# Which shortcut for the ion path length, and at what energy?

**Question:** I need the path length of 42 keV heavy ions in a light target, and I have a plot of the errors of three shortcuts. How do I get from it to a choice, and then to a number in nanometres?

**Reply:** Choose by the lowest curve at your energy, then work out the sign of each error, because the plot shows only magnitudes. The ion and target here are close to antimony in diamond. The reference is the full path integral $R=\int_0^E dE'/(N S(E'))$, where $N$ is the atomic density and $S$ the sum of universal nuclear and Lindhard–Scharff electronic stopping. The errors are therefore relative to that model, not to experiment.

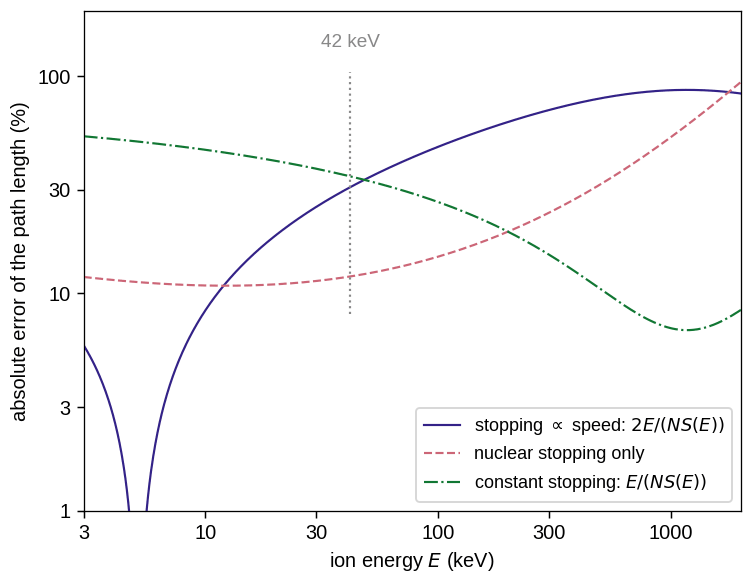

**Choosing among the three**

Follow the lowest curve from left to right.

- **Stopping ∝ speed** (solid, dark blue) is best up to about 12 keV.
- **Nuclear stopping only** (dashed, salmon) takes over there and stays best until the green curve passes below it. Read that crossing off the energy axis: it is your second switching point.
- **Constant stopping** (dash-dotted, green) is best from there to the right edge.

Your dotted line lies in the middle region, so nuclear-only wins. Whether it is good enough depends on your tolerance. It passes at 15%, but at 10% it fails, and the dashed curve shows that no other energy in the plot would rescue it.

Cost matters too. Nuclear-only still needs an integral over energy, so it saves you little unless the electronic stopping is what you don't know. The other two need the stopping at just one energy.

**Recovering the signs**

Nuclear-only leaves out a source of energy loss, so its path is always too long. Its fractional error is exactly the electronic-to-nuclear stopping ratio, averaged along the path. The climb of the dashed curve at high energy is that ratio growing.

For the green curve, integrate $R$ by parts. The fractional shortfall of $E/(NS(E))$ turns out to be

$$g=\left\langle \frac{d\ln S}{d\ln E}\right\rangle_{\text{path}}$$

So the green curve is also a plot of the average exponent with which stopping grows with energy. It is positive throughout this range, which means the constant-stopping path is too short everywhere.

The blue estimate is twice the green one, so its signed error is $2(1-g)-1=1-2g$. That explains three features:

- The blue dip lies where green passes 50%. The error changes sign there, from too short on the left to too long on the right.
- Blue peaks at the energy where green has its minimum.
- To the right of the dip, blue and green cross where $1-2g=g$, so at $g=1/3$. Any other ion and target would give the same crossing height, if the curves cross at all; only the energy would move.

The dip also says something about the mechanism. Stopping proportional to speed is the electronic law, yet near 5 keV the dashed curve puts the average electronic-to-nuclear ratio at only about 11%. The shortcut works there because nuclear stopping itself happens to rise roughly as $\sqrt{E}$ over that part of the slowing down.

At the other end, constant stopping does well near 1 MeV because nuclear stopping is falling while electronic stopping rises, and their sum is nearly flat.

**Getting your number**

At 42 keV the model gives a total stopping of $NS = 3.81$ keV/nm. The two one-line estimates are then

$$\frac{E}{NS}=\frac{42}{3.81}\approx 11.0\ \text{nm},\qquad \frac{2E}{NS}\approx 22.0\ \text{nm}$$

The first is too short and the second too long, so the answer lies between them. Now look at where the dotted line cuts the blue and green curves: very close to their crossing. Two errors of nearly equal size and opposite sign nearly cancel in the average:

$$\frac{11.0+22.0}{2}=16.5\ \text{nm}$$

The full integral gives 16.8 nm, so the midpoint is about 2% low. That beats all three plotted options at this energy, and it takes one stopping value and no integral.

The midpoint is simply $1.5\,E/(NS)$, with signed error $0.5-1.5g$. It stays within 10% while $g$ lies between about 27% and 40%. Find those two heights on the green curve and drop down to the energy axis to see how far you can trust it.

If you have the plot at hand anyway, you can do without the midpoint: read $g$ at your energy and divide $E/(NS)$ by $1-g$. This recovers the full integral to within your reading error.

**What I'd do:** for a quick estimate at 42 keV, use $1.5\,E/(NS)$. If you have no electronic stopping data, use nuclear-only and remember that it runs long. For an energy scan from a few keV to 1 MeV, compute the full integral, since no single shortcut here stays accurate over the whole range.

The run behind this took 0.19 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
